Renormalisation terms from Lagrange inversion of the level-shift function

1. Premises and notation

Let H = H₀ + λV, where V is Hermitian and both H₀ and H are self-adjoint for the real couplings λ considered. Let |0⟩ be a normalised, non-degenerate eigenvector of H₀ with eigenvalue E₀, and let the rest of the spectrum of H₀ lie at least Δ > 0 away from E₀. The operator Q = 1 − |0⟩⟨0| projects onto the complement of |0⟩, and every inverse standing next to Q is taken within that complement. A bracket ⟨A⟩ means ⟨0|A|0⟩, and V₀₀ = ⟨V⟩. Define

G(E) = Q(E − H₀)⁻¹Q,   R = G(E₀),   S = Q|H₀ − E₀|^(−1/2)Q.

With this sign convention R is negative on states above E₀. The last premise limits the strength of V: the element V₀₀ and the two norms

σ = ‖SV|0⟩‖,   κ = ‖SVS‖

are finite. V itself may be unbounded.

The Rayleigh-Schrödinger series is the Taylor series E = E₀ + λE⁽¹⁾ + λ²E⁽²⁾ + … of the eigenvalue that tends to E₀ as λ → 0. Within E⁽ⁿ⁾, the single bracket ⟨V(RV)ⁿ⁻¹⟩ is called the principal term. Products of two or more brackets are called renormalisation terms.

2. One scalar equation for the energy

Write an eigenvector of H as |ψ⟩ = α|0⟩ + |χ⟩, with Q|χ⟩ = |χ⟩. Since Q commutes with H₀, the two projections of H|ψ⟩ = E|ψ⟩ are

(E − E₀ − λV₀₀)α = λ⟨0|V|χ⟩,
(E − QHQ)|χ⟩ = λα QV|0⟩.

Predict. Suppose that E − QHQ has an inverse. Can α vanish, and what remains when |χ⟩ is eliminated?

Answer. If α = 0, the second equation forces |χ⟩ = 0, and there is no eigenvector. We may therefore set α = 1, which gives

|χ⟩ = λ(E − QHQ)⁻¹QV|0⟩.   (1)

Insertion in the first equation leaves

E = E₀ + f(E),
f(E) = λV₀₀ + λ²⟨0|VQ(E − QHQ)⁻¹QV|0⟩.   (2)

The function f is the level-shift function. Conversely, a solution of (2) yields an eigenvector through (1). Equation (2) is implicit, because the unknown E stands on both sides.

3. Expanding and bounding f

In the complement, E − QHQ = (E − H₀) − λQVQ. Its inverse is the geometric series G + λGVG + λ²GVGVG + …, provided that the series converges. Hence

f(E) = Σ(n ≥ 1) λⁿfₙ(E),   fₙ(E) = ⟨V[G(E)V]ⁿ⁻¹⟩.   (3)

To establish convergence, abbreviate z = E − E₀ and take a complex disc |z| ≤ ρ with 0 < ρ < Δ. Factor G = SJS. On a spectral value ε of H₀ − E₀ in the complement, J has the value |ε|/(z − ε). Since |ε| ≥ Δ,

‖J‖ ≤ η,   η = 1/(1 − ρ/Δ).

For n ≥ 2 the bracket fₙ consists of two end vectors SV|0⟩, n − 1 factors J and n − 2 factors SVS. Therefore |fₙ| ≤ σ²ηⁿ⁻¹κⁿ⁻². If |λ|κη < 1, the series for the inverse and for f converge uniformly on the disc, f is analytic there, and summing the bounds gives

|f(E)| ≤ Φ,   Φ = |λV₀₀| + |λ|²σ²/(1 − ρ/Δ − |λ|κ).   (4)

We require from now on that

|λ|κ < 1 − ρ/Δ   and   Φ < ρ.   (5)

Because Φ → 0 as λ → 0, both conditions hold for sufficiently small |λ|.

4. Solving the implicit equation

Predict. Replace f(E) by its tangent at E₀. What level shift results, and what does the slope f′ measure?

Answer. The equation z = f + zf′ gives z = f/(1 − f′), with f and f′ taken at E₀. Differentiating (2) squares the inverse and changes its sign, so comparison with (1) shows that f′(E) = −⟨χ|χ⟩ for real E. The tangent solution is thus f(E₀) divided by the squared norm 1 + ⟨χ|χ⟩ of the vector |ψ⟩ built at E₀. Its expansion, f + ff′ + …, corrects the shift for the changed norm.

To include all higher derivatives, let C be the circle |z| = ρ, traversed anticlockwise. On C we have |f| ≤ Φ < |z|.

Predict. How many solutions of (2) lie inside C, and which contour integral returns their position?

Answer. By Rouché's theorem, two functions analytic on and inside C have equally many zeros inside if their difference is smaller in modulus on C than one of them. So z − f has one simple zero z*, as z does. For real λ this zero is real, since its complex conjugate is also a zero. The logarithmic derivative of z − f has a pole of residue 1 at z*, and the residue theorem gives

z* = (1/2πi) ∮ z (1 − f′)/(z − f) dz.

Now factor z − f = z(1 − f/z). The integrand becomes

1 + z (d/dz) ln(1 − f/z).

The constant integrates to zero. On C the quantity 1 − f/z stays in the right half-plane, so its principal logarithm is single-valued there. Integration by parts therefore produces no boundary term:

z* = −(1/2πi) ∮ ln(1 − f/z) dz.

Since |f/z| ≤ Φ/ρ < 1 on C, the series −ln(1 − u) = Σ uᵐ/m converges uniformly for u = f/z and may be integrated term by term:

z* = Σ(m ≥ 1) (1/m) (1/2πi) ∮ fᵐ/zᵐ dz.

Predict. Which derivative does each integral select, and which factorial accompanies it?

Answer. Cauchy's formula selects the derivative of order m − 1 of fᵐ at z = 0, divided by (m − 1)!. The factor 1/m completes m!, and we obtain Lagrange's inversion formula for the level:

E = E₀ + Σ(m ≥ 1) (1/m!) [dᵐ⁻¹(fᵐ)/dEᵐ⁻¹] at E = E₀.   (6)

The contour integral bounds the modulus of the m-th term by (ρ/m)(Φ/ρ)ᵐ. This bound also holds for complex λ, with f defined by (3), and it increases with |λ|. The sum thus converges uniformly on any closed disc of λ whose edge satisfies (5). By Weierstrass's theorem on uniformly convergent series of analytic functions, it is analytic in λ and may be regrouped in powers of λ. It equals E₀ at λ = 0, so the regrouped sum is the Rayleigh-Schrödinger series.

5. Sorting the terms

Predict. Which values of m can produce a single bracket?

Answer. The term m = 1 is f(E₀) = Σ λⁿ⟨V(RV)ⁿ⁻¹⟩, the sum of the principal terms. For m ≥ 2, the power fᵐ is a sum of products of m brackets. The rule

dG/dE = −G²

shows that a derivative raises one power of G and supplies a minus sign, without splitting or joining brackets. The m-th term therefore consists of products of m brackets, with m − 1 additional powers of R and the sign (−1)ᵐ⁻¹. Thus m = 1 gives the principal terms, and m ≥ 2 gives all the renormalisation terms.

Predict. How many values of m are needed through fourth order in λ?

Answer. Three are needed. The coefficient f₁ = V₀₀ does not depend on E, so every derivative of f starts at order λ². For m ≥ 2 at least one of the m factors is differentiated, and the term starts at order λᵐ⁺¹ or higher. Carrying out the derivatives for m = 1, 2 and 3 gives

E − E₀ = f + ff′ + [f(f′)² + ½f²f″] + O(λ⁵).

Here and below, f, the fₙ and their derivatives are taken at E₀. The product f(f′)² is itself O(λ⁵). Inserting (3) and collecting powers yields

E⁽¹⁾ = f₁,
E⁽²⁾ = f₂,
E⁽³⁾ = f₃ + f₁f₂′,
E⁽⁴⁾ = f₄ + f₁f₃′ + f₂f₂′ + ½f₁²f₂″.

The required derivatives are

f₂′ = −⟨VR²V⟩,
f₂″ = 2⟨VR³V⟩,
f₃′ = −⟨VR²VRV⟩ − ⟨VRVR²V⟩.

Consequently E⁽¹⁾ = ⟨V⟩, E⁽²⁾ = ⟨VRV⟩, and

E⁽³⁾ = ⟨VRVRV⟩ − ⟨V⟩⟨VR²V⟩,

E⁽⁴⁾ = ⟨VRVRVRV⟩ − ⟨VRV⟩⟨VR²V⟩ − ⟨V⟩(⟨VR²VRV⟩ + ⟨VRVR²V⟩) + ⟨V⟩²⟨VR³V⟩.   (7)

In (7) the first term comes from m = 1, the terms with a minus sign from m = 2, and the last from m = 3.

6. The Holstein polaron meets the premises

Place one electron on a ring of L ≥ 3 sites with unit spacing and hopping energy t ≥ 0. Each site j carries an oscillator with quantum W = ħω > 0. With electron operators cⱼ and phonon operators bⱼ,

H₀ = −t Σⱼ (cⱼ₊₁†cⱼ + cⱼ†cⱼ₊₁) + W Σⱼ bⱼ†bⱼ,
V = Σⱼ cⱼ†cⱼ(bⱼ + bⱼ†).

The zero-point energy is omitted, and the coupling λ is an energy g. The bare band is −2t cos k. The state |0⟩ has the electron at k = 0 and no phonons, so E₀ = −2t.

Predict. The spacing of the band levels closes as L grows. What supplies the gap Δ?

Answer. H conserves the total wave number modulo 2π, so we may work in the sector where it is zero. There |0⟩ is the single state without phonons. A state with n phonons of wave numbers q₁, …, qₙ has electron wave number −q, where q = q₁ + … + qₙ. It lies above E₀ by

Dₙ(q) = nW + 2t(1 − cos q) ≥ nW.

Hence Δ = W for every L.

In this sector the phonons fix the electron's wave number, so the electron label can be dropped. Written in plane waves, V creates or removes a phonon of any wave number with amplitude 1/√L, while the electron takes up the recoil. Thus

V = B + B†,   B = (1/√L) Σ_q b_q.

The operator B†B counts the phonons in one normalised mode, so B maps states with n + 1 phonons to states with n phonons with norm at most √(n + 1). On states with n ≥ 1 phonons, S has norm at most 1/√(nW), and S|0⟩ = 0. Each block of SBS therefore has norm at most 1/(W√n) ≤ 1/W. Different blocks have orthogonal images, so ‖SBS‖ ≤ 1/W, and adding the adjoint gives κ ≤ 2/W. Since V|0⟩ is a normalised one-phonon state, V₀₀ = 0 and σ² ≤ 1/W.

Choose ρ = W/4. For |g| < W/4 the denominator in (4) exceeds 1/4, and Φ < W/4. Conditions (5) then hold, so

|g| < W/4   (8)

is sufficient for convergence at every L and t.

7. The polaron through fourth order

Predict. Which terms of (7) survive?

Answer. Each V changes the phonon number by one, so every bracket with an odd number of factors V vanishes. This removes the odd orders and the terms containing ⟨V⟩, leaving

E⁽²⁾ = f₂,   E⁽⁴⁾ = f₄ + f₂f₂′.

Let "avg" denote the average over each wave number present, that is, (1/L) times the sum over its L values. The first-order vector is

RV|0⟩ = −(1/√L) Σ_q b_q†|0⟩/D₁(q).

Its overlap with V|0⟩ is f₂, and its squared norm is −f₂′:

f₂ = −avg[1/D₁(q)],   f₂′ = −avg[1/D₁(q)²].

Apply V once more. The part B returns the vector to |0⟩, which the next R annihilates. The part B† gives

|φ⟩ = −(1/L) Σ_q Σ_p b_p†b_q†|0⟩/D₁(q),

and f₄ = ⟨φ|R|φ⟩.

Predict. In how many ways can the two phonons be absorbed again?

Answer. In two ways, because the boson commutators give

⟨b_q′ b_p′ b_p† b_q†⟩ = δ(q′,q)δ(p′,p) + δ(q′,p)δ(p′,q),

including the case p = q. The phonon emitted first is absorbed either last (the nested term) or first (the crossed term). With R = −1/D₂(q + p) on the two-phonon states,

f₄ = −A − X,
A = avg[1/(D₁(q)² D₂(q + p))],
X = avg[1/(D₁(q) D₁(p) D₂(q + p))].

We evaluate these coefficients for L → ∞, where each average becomes an integral over −π < q < π divided by 2π. For t > 0 define

aₙ = √(nW(nW + 4t)),   xₙ = 2t/(nW + 2t + aₙ).

Then 0 < xₙ < 1, with 1/xₙ + xₙ = (nW + 2t)/t and 1/xₙ − xₙ = aₙ/t. Summing two geometric series, with j running over all integers, and using these two relations gives

Σⱼ xₙ^|j| exp(iqj) = (1 − xₙ²)/(1 − 2xₙ cos q + xₙ²) = aₙ/Dₙ(q).   (9)

Averaging selects j = 0, so avg[1/Dₙ] = 1/aₙ. Differentiating the case n = 1 with respect to W gives avg[1/D₁²] = (W + 2t)/a₁³. In A, the average over p supplies 1/a₂ whatever the value of q. Hence

f₂ = −1/a₁,   f₂f₂′ = (W + 2t)/a₁⁴,   A = (W + 2t)/(a₁³a₂).

For X, insert (9) three times, with summation indices j, j′ and l belonging to D₁(q), D₁(p) and D₂(q + p). The two averages force j = j′ = −l. With y = x₁²x₂, one geometric sum remains:

X = (1/(a₁²a₂)) Σₗ y^|l| = (1 + y)/(a₁²a₂(1 − y)).

The energy at the band bottom is therefore

E = −2t − g²/a₁ + g⁴E⁽⁴⁾ + O(g⁶),

E⁽⁴⁾ = −(W + 2t)/(a₁³a₂) − (1 + y)/(a₁²a₂(1 − y)) + (W + 2t)/a₁⁴.   (10)

The two negative contributions form the principal term, m = 1. The positive contribution is the renormalisation term, m = 2.

Predict. What must E⁽⁴⁾ become as t → 0?

Answer. Without hopping the electron stays on one site, and the oscillator there has the Hamiltonian

Wb†b + g(b + b†) = W(b + g/W)†(b + g/W) − g²/W.

Its lowest energy is −g²/W, so the fourth order must vanish. In (10), a₁ → W, a₂ → 2W and y → 0. The three contributions tend to −1/(2W³), −1/(2W³) and +1/W³, whose sum is zero. The principal term alone would leave a spurious shift −g⁴/W³, which the term m = 2 removes.

8. Numerical illustration

Take the long chain as a model of a row of cation sites in a gate oxide, with the assumed parameters W = 90 meV, t = 100 meV and g = 20 meV. The results belong to this model. The coupling lies below W/4 = 22.5 meV, so (8) holds and the series converges. The auxiliary quantities are

a₁ = 210.0 meV,   a₂ = 323.1 meV,
x₁ = 0.400,   x₂ = 0.284,   y = 0.0455.

Predict. With hopping present, does the renormalisation term still cancel the whole fourth-order principal term?

Answer. It cancels part of it. Equation (10) gives these contributions to the energy:

Second order, m = 1: −g²/a₁ = -1.90476 meV
Fourth order, m = 1, nested: −g⁴A = -0.01551 meV
Fourth order, m = 1, crossed: −g⁴X = -0.01230 meV
Fourth order, m = 2: g⁴f₂f₂′ = +0.02386 meV
Fourth order, total: g⁴E⁽⁴⁾ = -0.00395 meV

The renormalisation term cancels 85.8 percent of the principal term. Keeping m = 1 alone would make the fourth-order shift too large in magnitude by a factor of 7.04. With both terms included, the polaron level through fourth order lies 1.90871 meV below the bare band bottom E₀ = −200 meV.

The plot below shows the magnitudes of the principal term, the renormalisation term and their sum in (10) against the hopping energy t, on logarithmic axes, with W = 90 meV and g = 20 meV held fixed. As t → 0 the two terms, which have opposite signs, both approach g⁴/W³ = 0.219 meV in magnitude, and their sum tends to zero. Over the whole range shown the renormalisation term cancels most of the principal term, leaving a much smaller negative shift.

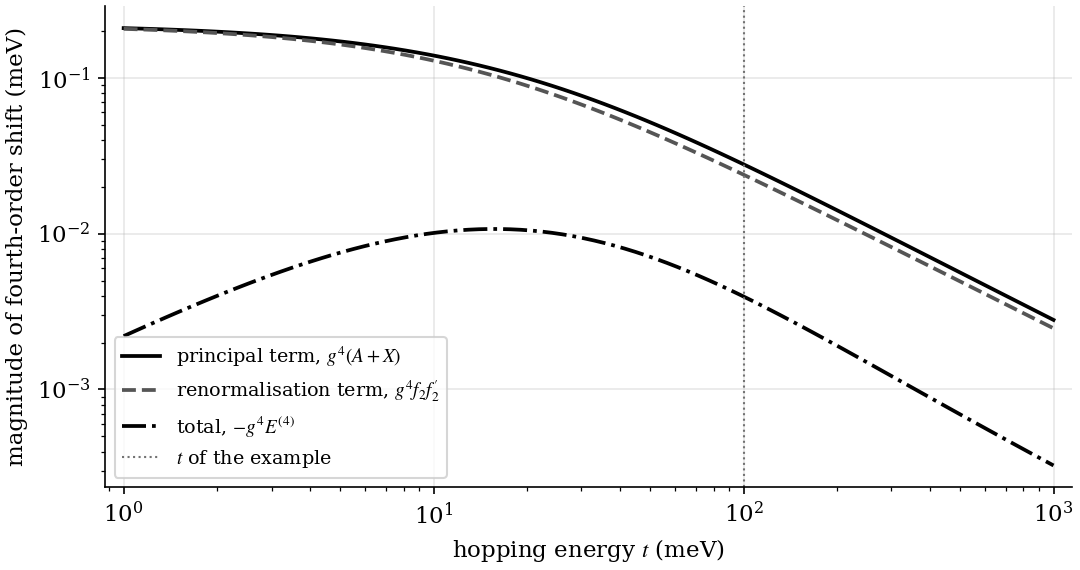

